# Hecht's fourth-rank tensor splitting of spherical-top levels

A rigid spherical top has the energy $BJ(J+1)$, whatever the projection of its angular momentum on a body axis. This page derives the lowest-order operator that lifts this degeneracy in an octahedral molecule and finds its eigenvalues. It then carries the result over to a triply degenerate vibration $\nu_3$, whose manifolds are labelled by a quantum number $R$.

## 1. Premises and conventions

Angular momenta are in units of $\hbar$, and energies are written as frequencies $E/h$. Repeated indices $a,b,c,d$ are summed over $x,y,z$.

1. **Molecule.** Six identical nuclei form an octahedron around a central one, and the electronic state is totally symmetric. The body axes $x,y,z$ are the fourfold axes. Nuclear spin is left out.
2. **Angular momentum.** The body-fixed components obey $[J_x,J_y]=-iJ_z$ and its cyclic permutations. We work with $\mathbf j=-\mathbf J$, which obeys the ordinary rule $\mathbf j\times\mathbf j=i\mathbf j$. Products of even degree are the same in $\mathbf j$ and $\mathbf J$.
3. **Symmetry.** The 24 permutations of the outer nuclei that a rigid rotation can produce relabel the body axes. They act on $\mathbf j$ as the rotations of the cubic group $O$. The inversion in $O_h$ leaves axial vectors unchanged and adds no condition.
4. **Hamiltonian.** In the vibrational ground state, $H$ is a Hermitian polynomial in $j_x,j_y,j_z$ of degree at most four, with constant coefficients, invariant under $O$.

With integer $J$, $X=J(J+1)$ and $j_\pm=j_x\pm ij_y$, the basis is fixed by

$$j_z|k\rangle=k|k\rangle,\qquad j_\pm|k\rangle=\sqrt{X-k(k\pm1)}\,|k\pm1\rangle .$$

The $2J+1$ orientations in the laboratory multiply every degeneracy and are not counted below.

## 2. Counting the invariants

The commutation rules turn any product of components into a totally symmetrised product plus terms of lower degree. A symmetric coefficient tensor splits into traceless tensors times Kronecker deltas, and each delta gives a factor $\mathbf j^2$, again up to lower degree. By induction on the degree, $H$ is a sum of irreducible tensor operators of rank $L\le4$ multiplied by powers of $\mathbf j^2$.

A rotation by $\theta$ has, in rank $L$, the character

$$\chi_L(\theta)=\frac{\sin[(2L+1)\theta/2]}{\sin(\theta/2)} .$$

The group $O$ contains the identity, eight rotations by $2\pi/3$, nine by $\pi$ and six by $\pi/2$. The number of invariants of rank $L$ is the group average of the character:

$$n_L=\tfrac1{24}\left[2L+1+8\chi_L(2\pi/3)+9\chi_L(\pi)+6\chi_L(\pi/2)\right].$$

For $L=0,1,2,3,4$ this gives $n_L=1,0,0,0,1$. Apart from scalars there is therefore one invariant, $\Omega$, of rank four. It already has degree four, so its coefficient is a constant. Dropping an additive constant,

$$H=BX-DX^2+t\,\Omega ,\tag{1}$$

with real constants $B$, $D$ and $t$.

## 3. Constructing the invariant

Consider the totally symmetric tensor

$$C_{abcd}=\sum_e\delta_{ae}\delta_{be}\delta_{ce}\delta_{de}-\tfrac15\left(\delta_{ab}\delta_{cd}+\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc}\right).$$

The first term is invariant under $O$, which permutes the axes up to sign, and the second is isotropic. The trace is $C_{aacd}=\delta_{cd}-\tfrac15(3+1+1)\delta_{cd}=0$. Thus $C$ is of pure rank four, and we define $\Omega=C_{abcd}\,j_aj_bj_cj_d$.

The pairings $\delta_{ab}\delta_{cd}$ and $\delta_{ad}\delta_{bc}$ each give $X^2$. The third needs a reordering:

$$j_aj_bj_a=Xj_b+j_a[j_b,j_a]=Xj_b+i(\mathbf j\times\mathbf j)_b=(X-1)j_b .$$

Hence $j_aj_bj_aj_b=X^2-X$, and the three pairings add to $3X^2-X$. With $\mathbf J^4=(\mathbf J^2)^2$,

$$\boxed{\;\Omega=J_x^4+J_y^4+J_z^4-\tfrac35\mathbf J^4+\tfrac15\mathbf J^2\;}\tag{2}$$

## 4. Matrix elements

Insert $j_x=(j_++j_-)/2$ and $j_y=(j_+-j_-)/2i$. Terms with an odd number of factors $j_-$ cancel between the two fourth powers, which leaves

$$j_x^4+j_y^4=\tfrac18\left(j_+^4+j_-^4+S\right).$$

Here $S$ is the sum of the six orderings of two $j_+$ and two $j_-$, and it is diagonal in $k$. A step up from $k$ and back contributes $u_k=X-k(k+1)$; a step down and back contributes $d_k=X-k(k-1)$. The six orderings give

$$S=u_ku_{k+1}+d_kd_{k-1}+(u_k+d_k)^2=6(X-k^2)^2-4X+10k^2 .$$

Adding $k^4-\tfrac35X^2+\tfrac15X$ to $S/8$ yields

$$\Omega=\tfrac1{20}\,p(j_z)+\tfrac18\left(j_+^4+j_-^4\right),\tag{3}$$

$$p(k)=35k^4-(30X-25)k^2+3X^2-6X .$$

The diagonal elements are $p(k)/20$. Four ladder steps give the off-diagonal ones, for $-J\le k\le J-4$:

$$\langle k+4|\Omega|k\rangle=\langle k|\Omega|k+4\rangle=\frac18\sqrt{\frac{(J-k)!\,(J+k+4)!}{(J-k-4)!\,(J+k)!}} .\tag{4}$$

## 5. Spherical-tensor form

The operator $j_+^4$ commutes with $j_+$ and raises $k$ by four, so it is the top component of a rank-four tensor. We fix normalisation and phases by

$$T_{4,4}=\frac{\sqrt{70}}{16}\,j_+^4,\qquad [j_-,T_{4,q}]=\sqrt{(4+q)(5-q)}\;T_{4,q-1}.$$

Acting on $|k\rangle$ shows that, for a polynomial $G_n$, $[j_-,j_+^nG_n(j_z)]=j_+^{n-1}G_{n-1}(j_z)$ with

$$G_{n-1}(k)=u_{k+n-1}G_n(k)-d_kG_n(k-1).$$

Starting from $G_4=1$,

$$\begin{aligned}G_3&=-4(2k+3),\\ G_2&=8(7k^2+14k+9-X),\\ G_1&=24(2k+1)(3X-7k^2-7k-6),\\ G_0&=48\,p(k).\end{aligned}$$

The four lowering factors multiply to $\sqrt{8\cdot14\cdot18\cdot20}=24\sqrt{70}$, so $T_{4,0}=p(j_z)/8$. A half turn about $x$ exchanges $j_+$ with $j_-$ and $T_{4,4}$ with $T_{4,-4}$, so $T_{4,-4}=\sqrt{70}\,j_-^4/16$. Since $\sqrt{5/14}\,\sqrt{70}/16=5/16$, Eq. (3) becomes

$$\Omega=\frac25\left[T_{4,0}+\sqrt{\frac5{14}}\left(T_{4,4}+T_{4,-4}\right)\right].\tag{5}$$

## 6. The splitting patterns

By Eq. (1), each eigenvalue $\omega$ of $\Omega$ gives a sublevel shifted by $t\omega$.

**Zero trace.** The three components of $\mathbf j$ have the same spectrum, and $\sum_{k=-J}^{J}k^4=(2J+1)X(3X-1)/15$. Therefore

$$\operatorname{Tr}\Omega=(2J+1)\left[\tfrac15X(3X-1)-\tfrac35X^2+\tfrac15X\right]=0 .$$

The splitting leaves the degeneracy-weighted mean of each $J$ manifold in place.

**$J<2$.** No two values of $k$ differ by four, so $\Omega$ is diagonal. For $J=0$, $p(0)=0$. For $J=1$, $p(k)=35k^2(k^2-1)$ vanishes at $k=0,\pm1$. Hence $\Omega=0$ in both manifolds.

**Symmetry labels.** Equation (3) conserves $k$ modulo 4 and is unchanged by $k\to-k$, so we use $|k^\pm\rangle=(|k\rangle\pm|{-k}\rangle)/\sqrt2$ for even $k>0$. Reducing $\chi_J$ with the character table of $O$ gives $E+F_2$ for $J=2$ and $A_1+E+F_1+F_2$ for $J=4$. A quarter turn about $z$ multiplies $|k\rangle$ by $e^{-ik\pi/2}$ and has the character $+1$ in $F_1$ and $-1$ in $F_2$. Besides its two odd-$k$ states, $F_1$ therefore contains a state with $k\equiv0$, and $F_2$ one with $k\equiv2$.

**$J=2$.** The diagonal elements are $18/5$, $-12/5$ and $3/5$ for $|k|=0,1,2$, and $\langle2|\Omega|{-2}\rangle=3$. The states $|2^\pm\rangle$ have the eigenvalues $3/5\pm3$. Thus $|0\rangle$ and $|2^+\rangle$ form a doublet, while $|1\rangle$, $|{-1}\rangle$ and $|2^-\rangle$ form a triplet:

$$\omega(E)=+\tfrac{18}5,\qquad\omega(F_2)=-\tfrac{12}5 .$$

**$J=4$.** The state $|4^-\rangle$ has the eigenvalue $42$, and the states $|2^\pm\rangle$ have $-33\pm45$. The remaining blocks are

$$\begin{pmatrix}54&6\sqrt{35}\\6\sqrt{35}&42\end{pmatrix},\qquad\begin{pmatrix}27&15\sqrt7\\15\sqrt7&-63\end{pmatrix}.$$

The first acts on $|0\rangle,|4^+\rangle$ and has the eigenvalues $48\pm36$. The second acts on $|1\rangle,|{-3}\rangle$ and again on $|{-1}\rangle,|3\rangle$, with the eigenvalues $-18\pm60$. Collecting equal values,

$$\omega(A_1)=84,\quad\omega(F_1)=42,\quad\omega(E)=12,\quad\omega(F_2)=-78 .\tag{6}$$

## 7. The $\nu_3$ manifolds

Two further premises define the excited state.

5. **Vibration.** One quantum of an $F_{1u}$ mode is excited. Its three states carry a vibrational angular momentum $\mathbf l$ with $l=1$, which obeys the ordinary commutation rules and commutes with $\mathbf j$. The model Hamiltonian is
$$H_3=\nu_3+BX-DX^2+2B\zeta\,\mathbf j\cdot\mathbf l+t\,\Omega(\mathbf j)+sW,\qquad W=C_{abcd}\,j_aj_bl_cl_d .$$
Here $\nu_3$ is the vibrational frequency, $\zeta$ the Coriolis constant and $s$ the vibration–rotation tensor constant. The Coriolis term equals $-2B\zeta\,\mathbf J\cdot\mathbf l$.
6. **Ordering.** The matrix elements of $t\Omega$ and $sW$ are small compared with the Coriolis separations, and these two terms are treated in first order.

The commutation rules give $j_aj_bl_bl_a=(\mathbf j\cdot\mathbf l)^2+\mathbf j\cdot\mathbf l$, so that, with $\mathbf l^2=2$,

$$W=j_x^2l_x^2+j_y^2l_y^2+j_z^2l_z^2-\tfrac15\left[2X+2(\mathbf j\cdot\mathbf l)^2+\mathbf j\cdot\mathbf l\right].$$

### Zero order

Define $\mathbf R=\mathbf j+\mathbf l=-(\mathbf J-\mathbf l)$, with quantum numbers $R$ and $M$. It generates the joint rotations of $\mathbf j$ and $\mathbf l$, so species of $O$ now refer to rotation and vibration together. Squaring $\mathbf R$ gives $2\,\mathbf j\cdot\mathbf l=R(R+1)-X-2$, and

$$E_0(J,R)=\nu_3+BX-DX^2+B\zeta\left[R(R+1)-X-2\right].$$

For $J\ge1$ there are three manifolds, $R=J-1,J,J+1$, each with $2R+1$ states.

### Reduction to one operator

The operators $\Omega(\mathbf j)$, $W$ and $\Omega(\mathbf R)$ each contract the same tensor $C$ with four vectors. They are therefore the same combination (5) of rank-four tensors, whose top components are proportional to $j_+^4$, $j_+^2l_+^2$ and $R_+^4$ with a common factor.

By the Wigner–Eckart theorem, tensors of equal rank are proportional within one manifold. For $R<2$ all three vanish there by the triangle rule. For $R\ge2$, with an arrow denoting restriction to the manifold,

$$\Omega(\mathbf j)\to f\,\Omega(\mathbf R),\qquad W\to g\,\Omega(\mathbf R),$$

and $f$ and $g$ can be read from the top components.

Substitute $j_+=R_+-l_+$. Since $R_+$ commutes with $l_+$, and $l_+^3=0$ for $l=1$,

$$j_+^2l_+^2=R_+^2l_+^2,\qquad j_+^4=R_+^4-4R_+^3l_++6R_+^2l_+^2 .$$

The operator $R_+$ stays within the manifold. The theorem for ranks one and two makes $l_+$ and $l_+^2$ proportional to $R_+$ and $R_+^2$ there. The first identity identifies the rank-two constant as $g$, and the second then gives $f$:

$$l_+\to\alpha R_+,\qquad l_+^2\to gR_+^2,\qquad f=1-4\alpha+6g .$$

### The constants

Projecting $\mathbf l$ on $\mathbf R$ and using $\mathbf j^2=(\mathbf R-\mathbf l)^2$ gives

$$\alpha=\frac{\mathbf l\cdot\mathbf R}{R(R+1)}=\frac{R(R+1)+2-X}{2R(R+1)} .$$

The operator $l_+^2$ has one nonzero element, equal to 2, which takes $l_z=-1$ to $l_z=+1$. Let $c_\pm(M)=\langle J,M\mp1;1,\pm1|R,M\rangle$ be the Clebsch–Gordan coefficients in the Condon–Shortley convention. The element of $l_+^2\to gR_+^2$ between $M$ and $M+2$ reads

$$2\,c_+(M+2)\,c_-(M)=g\sqrt{(R-M)(R-M-1)(R+M+1)(R+M+2)} .$$

With the standard coefficients in the second column below, the same square root appears on the left and cancels.

| $J$ | $c_\pm(M)$ | $\alpha$ | $g$ | $f$ |
|---|---|---|---|---|
| $R-1$ | $\sqrt{\frac{(R\pm M-1)(R\pm M)}{2R(2R-1)}}$ | $\frac1R$ | $\frac1{R(2R-1)}$ | $\frac{(R-2)(2R-5)}{R(2R-1)}$ |
| $R$ | $\mp\sqrt{\frac{(R\pm M)(R\mp M+1)}{2R(R+1)}}$ | $\frac1{R(R+1)}$ | $-\frac1{R(R+1)}$ | $1-\frac{10}{R(R+1)}$ |
| $R+1$ | $\sqrt{\frac{(R\mp M+1)(R\mp M+2)}{(2R+2)(2R+3)}}$ | $-\frac1{R+1}$ | $\frac1{(R+1)(2R+3)}$ | $\frac{(R+3)(2R+7)}{(R+1)(2R+3)}$ |

### Result

Under premises 1–6, the sublevels of a manifold with $R\ge2$ are

$$\boxed{\;E=E_0(J,R)+\kappa\,\omega(R),\qquad\kappa=tf+sg\;}\tag{7}$$

where $\omega(R)$ runs over the eigenvalues of Eq. (2) with $R$ in place of $J$. The pattern and its species are fixed by $R$, while $J$ and the tensor constants enter through the scale $\kappa$. The three manifolds that share a value of $R$ thus repeat the ground-state pattern of $J=R$, each with its own scale and sign.

## 8. Illustration: $R=4$ in a model of the $\nu_3$ band of SF₆

We model the band by $H_3$ with the assumed round parameters $B$ = 3000 MHz, $\zeta$ = 0.7, $t$ = 1 kHz and $s$ = 1 MHz. The results belong to this model and are not measured properties of SF₆. The constants $\nu_3$ and $D$ drop out of the shifts $E-E_0$.

The manifolds with $R=4$ occur for $J=3,4,5$. Their smallest separation from another manifold of the same $J$ is $8B\zeta$ = 16.8 GHz. Equations (6) and (7) give the following scales and shifts.

| $J$ | $f$ | $g$ | $\kappa$ (kHz) | $A_1$ (MHz) | $F_1$ (MHz) | $E$ (MHz) | $F_2$ (MHz) |
|---|---|---|---|---|---|---|---|
| 3 | 0.214 | 0.0357 | 35.9 | 3.02 | 1.51 | 0.431 | −2.80 |
| 4 | 0.500 | −0.0500 | −49.5 | −4.16 | −2.08 | −0.594 | 3.86 |
| 5 | 1.91 | 0.0182 | 20.1 | 1.69 | 0.844 | 0.241 | −1.57 |

To test premise 6, we diagonalise $H_3$ numerically in all $3(2J+1)$ states of each $J$. The largest difference from the twelve first-order shifts is 1.4 kHz. This is less than one percent of the width of the narrowest pattern, which is 3.25 MHz for $J=5$.

In all three manifolds the first-order intervals $A_1$–$F_1$, $F_1$–$E$ and $E$–$F_2$ stand in the ratio $7:5:15$. The scale $\kappa$ is positive for $J=3$ and $J=5$, where $A_1$ lies highest, and negative for $J=4$, where the pattern is inverted and $A_1$ lies lowest.

For larger $R$, treated as continuous, the figure shows the first-order scale $\kappa=tf+sg$ of the three manifolds at fixed $t$ = 1 kHz and $s$ = 1 MHz. Since $g$ falls off as $1/R^2$ while $f$ tends to 1, all three scales approach the ground-state value $t$. Those for $J=R\pm1$ stay positive, whereas the scale for $J=R$ changes sign at $R\approx$ 31.3, beyond which its pattern is no longer inverted.

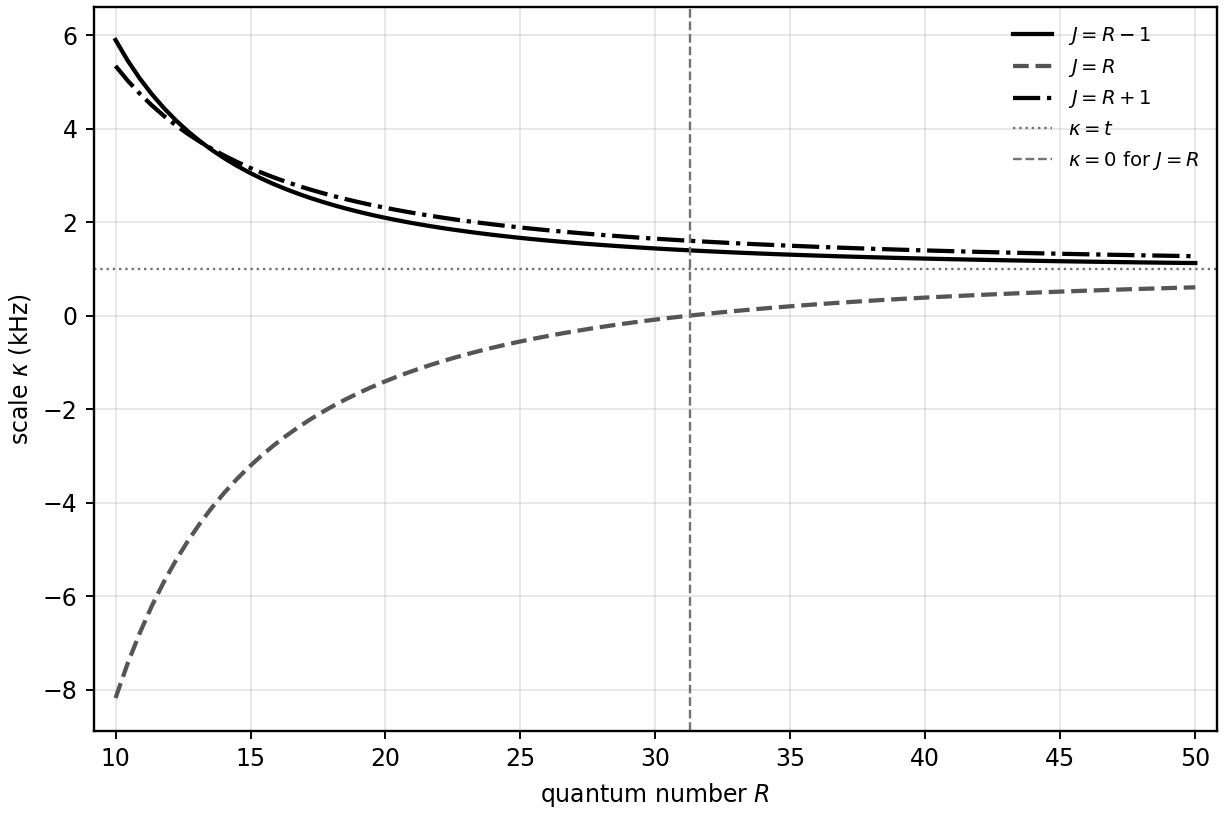

